# Replacing BH by Fe(CO)₃ or CpCo in an octahedral borane cage

## Problem

Two fragments are called **isolobal** here when their frontier orbitals agree in number, in symmetry and in the number of electrons they hold. One BH vertex of an octahedral $\mathrm{B_6H_6}$ cage is replaced by $\mathrm{Fe(CO)_3}$ or by CpCo, where Cp is $\eta^5\text{-}\mathrm{C_5H_5}$. Treat the fragments and the cage in a Hückel model with five premises.

1. The basis orbitals are orthonormal, electron repulsion is omitted, and levels fill from the bottom with two electrons each.
2. Each metal atom has nine valence orbitals with energies $\varepsilon_d<\varepsilon_s<\varepsilon_p$, and it forms six hybrids directed at the corners of an octahedron. A main-group atom forms four $sp^3$ hybrids. Matrix elements between different hybrids of one atom are set to zero.
3. Each ligand site carries one σ donor orbital of energy $\varepsilon_L<\varepsilon_d$, coupled by $-V$ to the hybrid that points at it and to no other orbital. CO occupies one site, and Cp occupies three mutually adjacent (facial) sites. A hydrogen atom couples to one main-group hybrid in the same way.
4. The hybrids without a ligand are the frontier orbitals, and the other fragment orbitals do not couple to the cage. At each vertex the frontier orbitals combine into one radial and two tangential orbitals, each labelled by a unit vector $\mathbf u$ like the axis of a $p$ orbital. Two orbitals joined by a cage edge with unit vector $\mathbf n$ have the matrix element

$$H_{uu'}=\beta_\sigma(\mathbf u\cdot\mathbf n)(\mathbf u'\cdot\mathbf n)-\beta_\pi\left[\mathbf u\cdot\mathbf u'-(\mathbf u\cdot\mathbf n)(\mathbf u'\cdot\mathbf n)\right],\qquad \beta_\sigma>\beta_\pi>0. \tag{1}$$

5. Opposite vertices do not couple. The frontier orbitals of BH have energy $\varepsilon_B$. All couplings to a metal vertex are those of Eq. (1) multiplied by $\lambda>0$.

All values in the table are assumed parameters, so the energies and populations calculated from them belong to the model.

| Parameter | Assumed value |
|---|---|
| Fe: $\varepsilon_d,\ \varepsilon_s,\ \varepsilon_p$ | −12 eV, −8 eV, −5 eV |
| Co: $\varepsilon_d,\ \varepsilon_s,\ \varepsilon_p$ | −13 eV, −9 eV, −6 eV |
| Donor energy $\varepsilon_L$ (CO and Cp) | −14 eV |
| Metal–ligand coupling $V$ | 4 eV |
| BH frontier energy $\varepsilon_B$ | −8.5 eV |
| Edge couplings $\beta_\sigma,\ \beta_\pi$ | 3 eV, 0.8 eV |
| Scale factor $\lambda$ | 0.7 |

Electrons are counted from neutral atoms and neutral ligands. The central atom brings $v$ valence electrons: 3 for B, 4 for C, 7 for Mn, 8 for Fe and 9 for Co. The ligands together bring $l$ electrons: 1 for each H, 2 for each CO and 5 for Cp.

**(a)** Find the levels of the fragment $\mathrm{ML}_{6-k}$ left when $k=1$, 2 or 3 mutually adjacent ligands are removed from octahedral $\mathrm{ML_6}$.

**(b)** Match these fragments to main-group fragments, and derive the number of skeletal electrons that a vertex supplies.

**(c)** Find the skeletal levels and the closed-shell charge of the parent cage.

**(d)** Derive the condition under which a metal vertex preserves the number of bonding skeletal levels. Apply it to both metal fragments.

**(e)** Calculate the skeletal gap and the charge on the replaced vertex.

## Solution

### (a) Levels of the metal fragment

Put the ligand sites on the $x$, $y$ and $z$ axes of the metal. The six orthonormal hybrids are

$$h_{\pm z}=\frac{s}{\sqrt6}\pm\frac{p_z}{\sqrt2}+\frac{d_{z^2}}{\sqrt3},$$

$$h_{\pm x}=\frac{s}{\sqrt6}\pm\frac{p_x}{\sqrt2}-\frac{d_{z^2}}{\sqrt{12}}+\frac{d_{x^2-y^2}}{2},\qquad h_{\pm y}=\frac{s}{\sqrt6}\pm\frac{p_y}{\sqrt2}-\frac{d_{z^2}}{\sqrt{12}}-\frac{d_{x^2-y^2}}{2}.$$

The remaining orbitals $d_{xy}$, $d_{xz}$ and $d_{yz}$ form the metal $t_{2g}$ set. By premise 3 they do not couple to the ligands, so they stay at $\varepsilon_d$. Weighting the atomic energies with the squared coefficients gives the same energy for every hybrid:

$$\varepsilon_h=\tfrac16\varepsilon_s+\tfrac12\varepsilon_p+\tfrac13\varepsilon_d>\varepsilon_d. \tag{2}$$

A hybrid that faces a ligand obeys the secular equation $(\varepsilon_h-E)(\varepsilon_L-E)=V^2$, with roots

$$E_\pm=\frac{\varepsilon_h+\varepsilon_L}{2}\pm\sqrt{\left(\frac{\varepsilon_h-\varepsilon_L}{2}\right)^2+V^2}. \tag{3}$$

The square root exceeds half the separation of the two starting levels, so $E_-$ lies below both and $E_+$ above both. A hybrid whose ligand has been removed stays at $\varepsilon_h$. The order is therefore

$$E_-<\varepsilon_d<\varepsilon_h<E_+.$$

From the bottom up, $\mathrm{ML}_{6-k}$ has $6-k$ metal–ligand bonding levels, three $t_{2g}$ levels, **$k$ outward-pointing hybrids** and $6-k$ antibonding levels. For iron, Eq. (2) gives

$$\varepsilon_h=\tfrac16(−8\ \mathrm{eV})+\tfrac12(−5\ \mathrm{eV})+\tfrac13(−12\ \mathrm{eV})=-7.83\ \mathrm{eV}.$$

Equations (2) and (3) give the levels of both fragments:

| Fragment | $E_-$ (eV) | $t_{2g}$ (eV) | $\varepsilon_h$ (eV) | $E_+$ (eV) |
|---|---|---|---|---|
| $\mathrm{Fe(CO)_3}$ | -15.97 | −12 | -7.83 | -5.87 |
| CpCo | -16.18 | −13 | -8.83 | -6.65 |

### (b) The isolobal map

A neutral metal fragment has $v+l$ electrons in these levels. The bonding levels take $2(6-k)$ of them, and the remainder $x=v+l-2(6-k)$ defines the configuration $d^x$. The $t_{2g}$ set takes six more. For $6\le x\le 6+2k$ the outward hybrids thus hold

$$n_M=x-6=v+l-18+2k. \tag{4}$$

A main-group fragment with $k$ free hybrids has $4-k$ bonds to hydrogen. By the argument of Eq. (3), each bond has one level below the free hybrids and one above. The free hybrids therefore hold

$$n_E=v+l-2(4-k)=v+l-8+2k. \tag{5}$$

At equal $k$, the occupations agree when $v+l$ of the metal fragment exceeds that of the main-group fragment by 10.

The symmetries agree as well, because the free hybrids are permuted in the same way in both kinds of fragment. One hybrid is a σ orbital. Two hybrids give an even and an odd combination under the mirror that exchanges them. Three hybrids around a threefold axis give $a_1+e$, which for the metal are

$$\phi_r=\frac{h_{+x}+h_{+y}+h_{+z}}{\sqrt3}=\frac{s}{\sqrt2}+\frac{p_x+p_y+p_z}{\sqrt6},$$

$$\phi_{t1}=\frac{2h_{+z}-h_{+x}-h_{+y}}{\sqrt6}=\frac{d_{z^2}}{\sqrt2}+\frac{2p_z-p_x-p_y}{\sqrt{12}},$$

$$\phi_{t2}=\frac{h_{+x}-h_{+y}}{\sqrt2}=\frac{d_{x^2-y^2}}{\sqrt2}+\frac{p_x-p_y}{2}.$$

The $p$ part of $\phi_r$ lies along the threefold axis, which is aimed at the cage centre. The $p$ parts of $\phi_{t1}$ and $\phi_{t2}$ are perpendicular to that axis. These are the radial and tangential orbitals of premise 4.

Equations (4) and (5) give the map:

| Metal fragment | $v+l$ | Type | $k$ | Frontier electrons | Partner | Partner's $v+l$ |
|---|---|---|---|---|---|---|
| $\mathrm{Mn(CO)_5}$ | 17 | $d^7\ \mathrm{ML_5}$ | 1 | 1 | $\mathrm{CH_3}$ | 7 |
| $\mathrm{Fe(CO)_4}$ | 16 | $d^8\ \mathrm{ML_4}$ | 2 | 2 | $\mathrm{CH_2}$ | 6 |
| $\mathrm{Co(CO)_3}$ | 15 | $d^9\ \mathrm{ML_3}$ | 3 | 3 | CH | 5 |
| $\mathrm{Fe(CO)_3}$ | 14 | $d^8\ \mathrm{ML_3}$ | 3 | 2 | BH | 4 |
| CpCo | 14 | $d^8\ \mathrm{ML_3}$ | 3 | 2 | BH | 4 |

A cage vertex has $k=3$, and its frontier electrons are its skeletal electrons:

$$\boxed{n_M=v+l-12,\qquad n_E=v+l-2} \tag{6}$$

The electrons subtracted are three metal–ligand pairs and three $t_{2g}$ pairs in $n_M$, and the outward bond pair in $n_E$. Thus $\mathrm{Fe(CO)_3}$ supplies $8+6-12=2$ electrons, CpCo supplies $9+5-12=2$, and BH supplies $3+1-2=2$.

### (c) The parent cage

Measure skeletal energies from $\varepsilon_B$, and call a level bonding when its energy is negative. Put the vertices on the cage axes $\pm X$, $\pm Y$, $\pm Z$. The 18 frontier orbitals and Eq. (1) define the matrix $H_0$. Introduce

$$\bar\beta=\tfrac12(\beta_\sigma+\beta_\pi)=1.90\ \mathrm{eV},\qquad C=\tfrac12(\beta_\sigma-\beta_\pi)=1.10\ \mathrm{eV}.$$

On the edge from $+Z$ to $+X$, Eq. (1) gives four kinds of nonzero element:

- $-\bar\beta$ between the two inward radial orbitals;
- $-\bar\beta$ between the tangential orbital along $X$ at $+Z$ and the one along $Z$ at $+X$;
- $-\beta_\pi$ between the two orbitals along $Y$;
- $+C$ between the two orbitals along $Z$, or the two along $X$, of which one is radial and one tangential.

The adjacency matrix of an octahedron has eigenvalues 4 (once), 0 (three times) and $-2$ (twice). The radial orbitals therefore give $a_{1g}$ at $-4\bar\beta$, $t_{1u}$ at 0 and $e_g$ at $2\bar\beta$.

Each of the three coordinate planes contains a square of vertices. Its in-plane tangential orbitals combine with all four edges bonding ($t_{2g}$, at $-2\bar\beta$) or all four antibonding ($t_{1g}$, at $2\bar\beta$). The orbitals perpendicular to the square combine in phase ($t_{1u}$, at $-2\beta_\pi$) or with alternating signs ($t_{2u}$, at $2\beta_\pi$).

The species $t_{1u}$ occurs twice, so its two sets mix. Eight edges join the two poles to the square, and the normalisation factors are $1/\sqrt2$ and $1/2$. The coupling is thus $C\sqrt{8}$. With the radial function first, the block and its eigenvalues are

$$M=\begin{pmatrix}0&C\sqrt{8}\\ C\sqrt{8}&-2\beta_\pi\end{pmatrix},\qquad E=-\beta_\pi\pm\sqrt{\beta_\pi^2+8C^2}. \tag{7}$$

Since $C>0$, one root is negative and the other positive.

| Cage level | Orbitals | Energy | Value (eV) |
|---|---|---|---|
| $a_{1g}$ | 1 | $-4\bar\beta$ | -7.60 |
| $t_{1u}$ | 3 | lower root of Eq. (7) | -4.01 |
| $t_{2g}$ | 3 | $-2\bar\beta$ | -3.80 |
| $t_{2u}$ | 3 | $2\beta_\pi$ | 1.60 |
| $t_{1u}^*$ | 3 | upper root of Eq. (7) | 2.41 |
| $e_g,\ t_{1g}$ | 5 | $2\bar\beta$ | 3.80 |

There are **seven bonding levels**, which take 14 electrons. Six BH vertices supply 12, so the closed-shell cage is $[\mathrm{B_6H_6}]^{2-}$.

### (d) One metal vertex

Let $P$ project onto the three frontier orbitals of the replaced vertex. The replacement shifts their energy by $\Delta=\varepsilon_h-\varepsilon_B$ and scales their couplings by $\lambda$. With $D=1+(\lambda-1)P$, the new matrix is

$$H=DH_0D+\Delta P=D\,(H_0+wP)\,D,\qquad w=\Delta/\lambda^2. \tag{8}$$

The matrix $D$ is real, symmetric and invertible. By Sylvester's law of inertia, $H$ has as many negative eigenvalues as $H_0+wP$. These eigenvalues vary continuously with $w$, so their signs stay fixed as long as the determinant does not vanish.

The fourfold axis through the vertex makes its $3\times3$ block of $H_0^{-1}$ diagonal, with one radial element $G_r$ and two equal tangential elements $G_t$. The matrix determinant lemma then gives

$$\det(H_0+wP)=\det H_0\,(1+wG_r)(1+wG_t)^2. \tag{9}$$

The six radial orbitals are equivalent, so each has weight $1/6$ in $a_{1g}$, $1/3$ in $e_g$ and $1/2$ in the radial $t_{1u}$ set. Likewise each tangential orbital has weight $1/4$ in each of the four tangential sets. Inverting the block in Eq. (7) gives $(M^{-1})_{11}=\beta_\pi/(4C^2)$ and $(M^{-1})_{22}=0$. Summing the weighted inverse energies gives

$$G_r=-\frac16\cdot\frac{1}{4\bar\beta}+\frac{1}{6\bar\beta}+\frac{\beta_\pi}{8C^2}=\frac{1}{8\bar\beta}+\frac{\beta_\pi}{8C^2}=0.148\ \mathrm{eV^{-1}},$$

$$G_t=\frac14\left(-\frac{1}{2\bar\beta}+\frac{1}{2\bar\beta}+0+\frac{1}{2\beta_\pi}\right)=\frac{1}{8\beta_\pi}=0.156\ \mathrm{eV^{-1}}.$$

Both are positive, so Eq. (9) has no zero for $w\ge0$. Its first zero at negative $w$ is set by the larger of the two. Under premises 1 to 5, the cage therefore keeps seven bonding and eleven antibonding levels when

$$\boxed{\Delta>\Delta_c=-\frac{\lambda^2}{\max(G_r,G_t)}.} \tag{10}$$

Here $G_t$ is the larger, so

$$\Delta_c=-8\lambda^2\beta_\pi=-3.14\ \mathrm{eV}.$$

The shifts are $\Delta=0.67$ eV for $\mathrm{Fe(CO)_3}$ and $\Delta=-0.33$ eV for CpCo. Both satisfy Eq. (10).

How far can the frontier orbitals of the vertex be lowered before the cage gains extra bonding levels? The plot shows the seventh and eighth lowest eigenvalues of Eq. (8), $E_7$ and $E_8$, against $\Delta$ at fixed $\lambda=0.7$, $\beta_\sigma=3$ eV and $\beta_\pi=0.8$ eV. While $E_7$ stays negative throughout, $E_8$ falls through zero at $\Delta_c=-3.14$ eV, well to the left of the points that mark the two metal fragments.

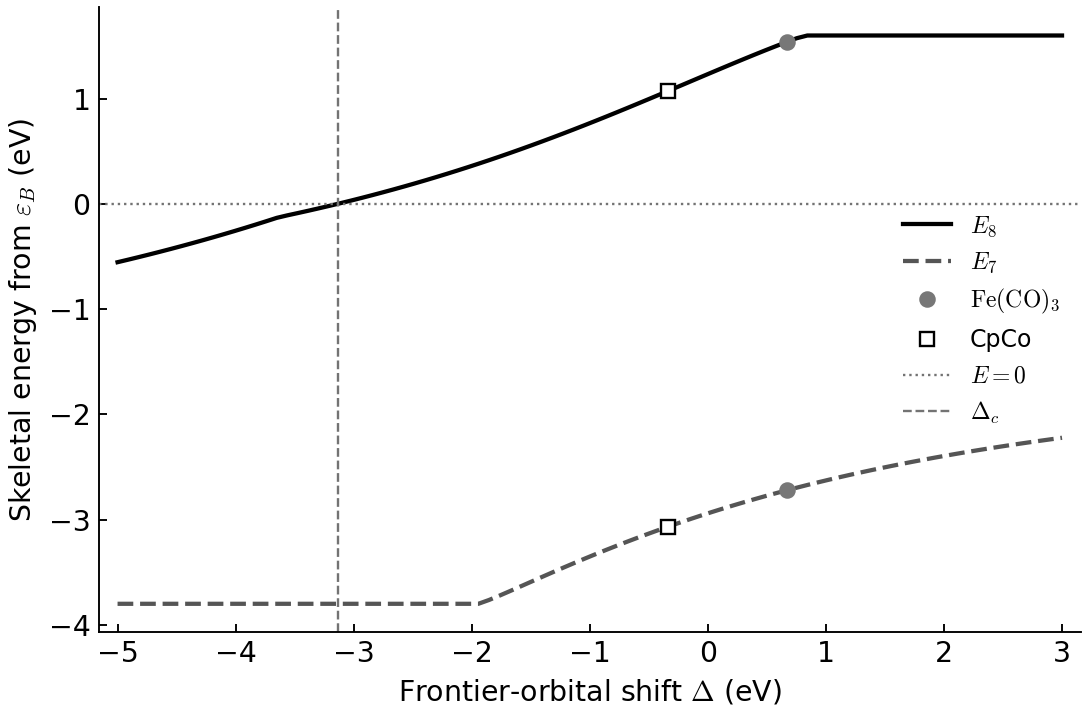

The table in (a) shows that $E_-$ and the metal $t_{2g}$ set lie below $\varepsilon_B$ for both fragments, while $E_+$ lies above it. Filling every level below $\varepsilon_B$ therefore keeps the six non-skeletal metal pairs assumed in Eq. (6) and puts 14 electrons into the skeleton. Five BH groups and one metal fragment supply 12 electrons, so the closed-shell model clusters are

$$[\mathrm{B_5H_5Fe(CO)_3}]^{2-}\qquad\text{and}\qquad[\mathrm{B_5H_5CoCp}]^{2-}.$$

With the cobalt parameters, the CH analogue $\mathrm{Co(CO)_3}$ has the same levels as CpCo but supplies three electrons. Its closed-shell cluster is $[\mathrm{B_5H_5Co(CO)_3}]^{-}$.

### (e) Gap and vertex charge

Number the eigenvalues of Eq. (8) in ascending order, with eigenvectors $\psi_i$. The skeletal gap is $E_8-E_7$. Because $\partial H/\partial\Delta=P$, the Hellmann–Feynman theorem gives the skeletal population of the vertex as

$$N=2\sum_{i=1}^{7}\langle\psi_i|P|\psi_i\rangle=\frac{\partial}{\partial\Delta}\left(2\sum_{i=1}^{7}E_i\right). \tag{11}$$

The neutral fragment brings two skeletal electrons, so its charge is $Q=2-N$ in units of the elementary charge. In the parent cage, symmetry requires $N=7/3$ and $Q=-1/3$. Numerical diagonalisation of Eq. (8), with the derivative in Eq. (11) taken as a central difference, gives:

| Vertex | $E_7$ (eV) | $E_8$ (eV) | Gap (eV) | $N$ | $Q$ |
|---|---|---|---|---|---|
| BH | -3.80 | 1.60 | 5.40 | 2.33 | -0.33 |
| $\mathrm{Fe(CO)_3}$ | -2.72 | 1.54 | 4.26 | 1.72 | 0.28 |
| CpCo | -3.07 | 1.07 | 4.14 | 2.25 | -0.25 |

In each row $E_7<0<E_8$, as Eq. (10) requires. Both metal vertices narrow the skeletal gap, and the CpCo vertex, whose hybrids lie lower, holds more skeletal electrons than the $\mathrm{Fe(CO)_3}$ vertex. In this model the isolobal replacement changes the gap and the distribution of charge, while it preserves the seven skeletal pairs and the total charge of $-2$.